## Scanning gate fringes and their thermal damping

A narrow constriction, the point contact, joins a source to a two-dimensional electron gas. A negatively biased tip above the gas depletes a small spot at distance $r$ from the contact. Part of the wave that leaves the contact returns from this spot, and the conductance $G$ then oscillates as the tip moves. The derivation below gives the period of these fringes, their amplitude and their decay with temperature.

### Premises and conventions

1. Electrons do not interact and keep their phase coherence on the way from contact to tip and back. The band is parabolic and isotropic, $E=\hbar^2k^2/2m$, with effective mass $m$. There is no magnetic field.
2. Spin and valley give $g$ equivalent species, which do not mix. Each contributes equally to $G$.
3. The contact carries one mode per species. Its amplitudes are normalised to unit flux, so that the squared modulus of an amplitude is a probability current.
4. The time factor is $e^{-iEt/\hbar}$, so a wave $e^{ikr}$ travels outward from the contact.
5. The tip moves along a fixed ray from the contact, with $kr\gg1$. The depleted spot is small compared with $r$ and has a fixed scattering amplitude. Waves that it scatters past the contact mode reach the drain and do not come back.
6. The bias is infinitesimal, and the electrons in source and drain have temperature $T$ and chemical potential $\mu$, with $k_BT\ll\mu$.
7. Across the thermal window around $\mu$, the scattering amplitudes of contact and spot are constant. The energy dependence that remains is that of the propagation phase.

The wavenumber at the chemical potential is $k_F=\sqrt{2m\mu}/\hbar$. The corresponding wavelength and velocity are $\lambda_F=2\pi/k_F$ and $v_F=\hbar k_F/m$.

### The wave returned by the tip

Far from the contact, the outgoing mode is a cylindrical wave. Along the chosen ray its amplitude is proportional to $e^{ikr}/\sqrt r$, because the flux through an arc of fixed angle must not depend on $r$. The spot turns this incident wave into a second cylindrical wave centred on the tip. At the contact, that wave has travelled the distance $r$ again and has acquired another factor $e^{ikr}/\sqrt r$. The amplitude re-entering the contact mode, per unit outgoing amplitude, is therefore

$$
\rho=\frac{C}{r}\,e^{2ikr}. \tag{1}
$$

The complex constant $C$ has the dimension of a length. It collects the angular pattern of the contact, the scattering amplitude of the spot and the coupling back into the mode.

### Contact and tip as one coherent scatterer

Let $a_L$ and $a_R$ be the amplitudes running into the contact from the source side and the drain side, and $b_L$ and $b_R$ those running out. The contact alone obeys

$$
\begin{pmatrix} b_L\\ b_R\end{pmatrix}=
\begin{pmatrix} s_{11}&s_{12}\\ s_{21}&s_{22}\end{pmatrix}
\begin{pmatrix} a_L\\ a_R\end{pmatrix}. \tag{2}
$$

Flux conservation makes this matrix unitary. With $D_0=|s_{21}|^2$ for the transmission of the contact without the tip, unitarity gives

$$
|s_{11}|^2=|s_{22}|^2=1-D_0,\qquad s_{11}^*s_{12}+s_{21}^*s_{22}=0. \tag{3}
$$

Send in unit amplitude from the source, $a_L=1$. The wave arriving from the drain side is the one returned by the tip, $a_R=\rho\,b_R$. The second row of (2) becomes $b_R=s_{21}+s_{22}\rho\,b_R$, so

$$
b_R=\frac{s_{21}}{1-s_{22}\rho},\qquad
b_L=s_{11}+\frac{s_{12}\,\rho\,s_{21}}{1-s_{22}\rho}. \tag{4}
$$

The two terms of $b_L$ are the wave reflected directly at the point contact and the wave that has passed through the contact, visited the tip and passed back. Their interference changes the total reflection. To first order in $\rho$,

$$
|b_L|^2=1-D_0+2\,\mathrm{Re}\left(s_{11}^*s_{12}s_{21}\rho\right). \tag{5}
$$

Multiplying the second relation in (3) by $s_{21}$ gives $s_{11}^*s_{12}s_{21}=-D_0s_{22}$. The transmission $D=1-|b_L|^2$ is then

$$
D=D_0\left[1+2\,\mathrm{Re}(s_{22}\rho)\right]. \tag{6}
$$

The drain side provides an independent route to the same result. The net flux there is $|b_R|^2-|a_R|^2=(1-|\rho|^2)|b_R|^2$, and flux conservation at the contact equates it to $1-|b_L|^2$. Hence, to all orders in $\rho$,

$$
D=\frac{D_0\,(1-|\rho|^2)}{|1-s_{22}\rho|^2}. \tag{7}
$$

Expanding the denominator to first order reproduces (6). In this second description, the interference is between the wave leaving the contact and the wave that has returned from the tip and been reflected by the contact towards the tip again. Both descriptions give the same term.

### Period and amplitude at zero temperature

Write $\varphi=\arg(s_{22}C)$. With (1) and $|s_{22}|=\sqrt{1-D_0}$, the change of transmission in (6) is

$$
\delta D(E)=2D_0\sqrt{1-D_0}\;\frac{|C|}{r}\,\cos\left[2k(E)r+\varphi\right]. \tag{8}
$$

At zero temperature, the Landauer formula gives $G=(ge^2/h)\,D(\mu)$. The fringe signal is therefore

$$
\delta G(r,0)=\frac{ge^2}{h}\,2D_0\sqrt{1-D_0}\;\frac{|C|}{r}\,\cos(2k_Fr+\varphi). \tag{9}
$$

One period of the cosine requires $2k_F\,\Delta r=2\pi$, so

$$
\Delta r=\frac{\pi}{k_F}=\frac{\lambda_F}{2}. \tag{10}
$$

The factor one half comes from the round trip: a tip displacement $\Delta r$ lengthens the path by $2\Delta r$.

The factor $D_0\sqrt{1-D_0}$ describes the role of the contact. It vanishes for a closed contact, $D_0=0$, which sends no wave to the tip. It also vanishes for a fully open one, $D_0=1$, which supplies no reflected wave to interfere with. Its derivative,

$$
\frac{d}{dD_0}\left(D_0\sqrt{1-D_0}\right)=\frac{1-\tfrac32D_0}{\sqrt{1-D_0}}, \tag{11}
$$

is positive below $D_0=2/3$ and negative above it. The first-order fringes are thus strongest at $D_0=2/3$, for given $|C|/r$.

### Thermal average

At temperature $T$, the linear-response Landauer formula weights each energy with the negative derivative of the Fermi function $f$:

$$
\delta G(r,T)=\frac{ge^2}{h}\int dE\left(-\frac{\partial f}{\partial E}\right)\delta D(E). \tag{12}
$$

Introduce $u=(E-\mu)/k_BT$. Since $f=1/(e^u+1)$,

$$
-\frac{\partial f}{\partial E}\,dE=\frac{e^u}{(e^u+1)^2}\,du=\frac{du}{4\cosh^2(u/2)}. \tag{13}
$$

This weight is even in $u$ and integrates to one over the real line. The band begins at $u=-\mu/k_BT$. The weight below that point is $1/(e^{\mu/k_BT}+1)$, which is exponentially small under premise 6, so the integral may be extended to $-\infty$.

The wavenumber follows from the parabolic band:

$$
k=k_F\sqrt{1+\frac{E-\mu}{\mu}}
=k_F+\frac{E-\mu}{\hbar v_F}-\frac{k_F}{8}\left(\frac{E-\mu}{\mu}\right)^2+\dots \tag{14}
$$

The linear coefficient uses $k_F/2\mu=1/\hbar v_F$, which follows from $\mu=\hbar v_Fk_F/2$. The quadratic term contributes a phase of magnitude $(k_Fr/4)(k_BT/\mu)^2u^2$ to $2kr$. A further premise is that

$$
\frac{k_Fr}{4}\left(\frac{k_BT}{\mu}\right)^2\ll1, \tag{15}
$$

so that this phase can be dropped for the values of $u$ that carry the weight. Then

$$
2kr+\varphi=2k_Fr+\varphi+\tau u,\qquad \tau=\frac{2rk_BT}{\hbar v_F}. \tag{16}
$$

Expand the cosine of this sum. The part containing $\sin(\tau u)$ is odd and integrates to zero against the even weight. What remains is $\cos(2k_Fr+\varphi)$ multiplied by

$$
I(\tau)=\int_{-\infty}^{\infty}\frac{e^{i\tau u}}{4\cosh^2(u/2)}\,du. \tag{17}
$$

The thermal average therefore leaves the phase and the period of the cosine unchanged and multiplies it by the real number $I(\tau)$.

### Evaluation of the integral

Take $\tau>0$ and integrate the same integrand around the rectangle with corners $-M$, $M$, $M+2\pi i$ and $-M+2\pi i$, anticlockwise. As $M\to\infty$ the vertical sides vanish, because the weight falls as $e^{-|\mathrm{Re}\,u|}$ while $|e^{i\tau u}|\le1$ on them.

On the upper side, $\cosh^2(u/2)$ repeats its values on the real axis, since shifting $u$ by $2\pi i$ merely changes the sign of $\cosh(u/2)$. The exponential acquires the factor $e^{-2\pi\tau}$. As the upper side is traversed backwards, the closed integral equals $(1-e^{-2\pi\tau})\,I(\tau)$.

Inside the rectangle, $\cosh(u/2)$ vanishes at $u=i\pi$. Put $u=i\pi+w$. Then $\cosh(u/2)=i\sinh(w/2)$, and near $w=0$

$$
\frac{e^{i\tau u}}{4\cosh^2(u/2)}
=-\frac{e^{-\pi\tau}e^{i\tau w}}{4\sinh^2(w/2)}
=-e^{-\pi\tau}\left(\frac1{w^2}+\frac{i\tau}{w}+\dots\right). \tag{18}
$$

The residue is $-i\tau e^{-\pi\tau}$. The residue theorem gives

$$
(1-e^{-2\pi\tau})\,I(\tau)=2\pi i\left(-i\tau e^{-\pi\tau}\right)=2\pi\tau e^{-\pi\tau}, \tag{19}
$$

and division by $1-e^{-2\pi\tau}$ yields

$$
I(\tau)=\frac{\pi\tau}{\sinh(\pi\tau)}. \tag{20}
$$

### Result and limits

With $x=\pi\tau$, the fringe signal is

$$
\boxed{\;\delta G(r,T)=\frac{ge^2}{h}\,2D_0\sqrt{1-D_0}\;\frac{|C|}{r}\;\frac{x}{\sinh x}\,\cos(2k_Fr+\varphi),\qquad x=\frac{2\pi k_BT\,r}{\hbar v_F}\;} \tag{21}
$$

It holds to first order in the returned amplitude $|C|/r$, under the premises stated above.

The round trip takes the time $2r/v_F$, so $x$ is $\pi k_BT/\hbar$ times that time. Electrons of different energy accumulate different phases on the way, and their fringes partly cancel in the sum. This damping occurs although each electron remains coherent by premise 1.

It is useful to define the thermal length

$$
L_T=\frac{\hbar v_F}{2\pi k_BT},\qquad x=\frac r{L_T}. \tag{22}
$$

For $x\ll1$, the expansion of the hyperbolic sine gives

$$
\frac{x}{\sinh x}=1-\frac{x^2}{6}+\dots, \tag{23}
$$

so the first thermal correction is quadratic in both $T$ and $r$. For any positive $x$,

$$
\frac{x}{\sinh x}=\frac{2x\,e^{-x}}{1-e^{-2x}}. \tag{24}
$$

For $x\gg1$ the denominator tends to one, and the factor approaches $2xe^{-x}$. The prefactor $x$ then cancels the $1/r$ of the returned amplitude in (21), so the fringe envelope along the ray becomes a pure exponential, proportional to $e^{-r/L_T}$.

### Numerical illustration: a Si/SiGe electron gas

Consider a model of a two-dimensional electron gas in a Si/SiGe quantum well at $T=$ 0.1 K. The assumed parameters are a sheet density $n=$ 3 × 10¹¹ cm$^{-2}$, an effective mass of 0.2 free-electron masses and a degeneracy $g=$ 4. The contact has an assumed transmission $D_0=$ 0.5, and the return length is assumed to be $|C|=$ 50 nm. The tip stands at $r=$ 1000 nm.

**Fermi wavenumber.** A filled disc in $k$ space contains $n=gk_F^2/4\pi$ electrons per area at zero temperature. Hence

$$
k_F=\sqrt{\frac{4\pi n}{g}},\qquad E_F=\frac{\hbar^2k_F^2}{2m}. \tag{25}
$$

At finite temperature, the constant density of states $gm/2\pi\hbar^2$ gives $n=(gmk_BT/2\pi\hbar^2)\ln(1+e^{\mu/k_BT})$. Solving for $\mu$ gives

$$
\mu=k_BT\ln\left(e^{E_F/k_BT}-1\right). \tag{26}
$$

Here $E_F=$ 1.80 meV and $k_BT=$ 0.00862 meV, so $\mu$ may be set equal to $E_F$ at the precision of the printed results.

**Fringe period.** The wavelength is $\lambda_F=$ 64.7 nm, and by (10) the fringes repeat every 32.4 nm.

**Thermal factor.** The velocity is $v_F=$ 5.62 × 10⁴ m/s, and the thermal length is $L_T=$ 683 nm. At the chosen tip position,

$$
x=\frac r{L_T}=1.46,\qquad \frac{x}{\sinh x}=0.716. \tag{27}
$$

The thermal factor falls to one half where $\sinh x=2x$. The positive root is $x=$ 2.18, which corresponds to a tip distance of 1490 nm.

**Conductance amplitude.** The returned amplitude is $|C|/r=$ 0.0500. Equation (21) gives an oscillation amplitude of 0.101 in units of $e^2/h$, compared with 0.141 at zero temperature.

**Check of the approximations.** The product $k_Fr$ is 97.1, and the left side of (15) is 5.59 × 10⁻⁴. The average (12) can also be evaluated numerically with the full transmission (7) and the full square root in (14). Choose $\varphi$ so that $2k_Fr+\varphi$ is first a multiple of $2\pi$ and then an odd multiple of $\pi$. Half the difference of the two conductances is 0.101 in units of $e^2/h$, which agrees with the amplitude from (21) to within half a percent.

The fringe amplitude at 0.1 K falls further and further below its zero-temperature value as the tip moves away, and it approaches the pure exponential proportional to $e^{-r/L_T}$, a straight line on the logarithmic scale. The curves show the amplitude from (21) and its limit for $x\gg1$ against the tip distance $r$, with $D_0=$ 0.5, $|C|=$ 50 nm, $n=$ 3 × 10¹¹ cm$^{-2}$, $g=$ 4 and an effective mass of 0.2 free-electron masses held fixed.

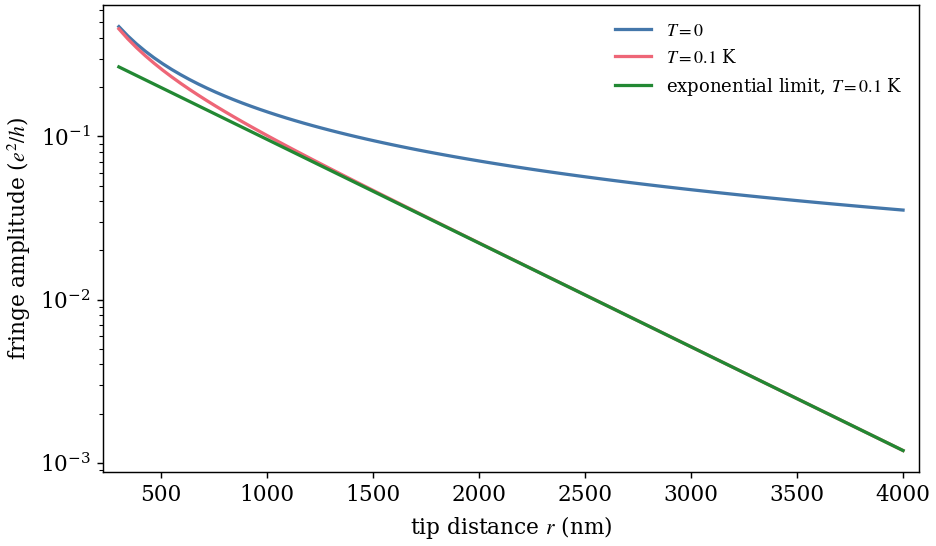

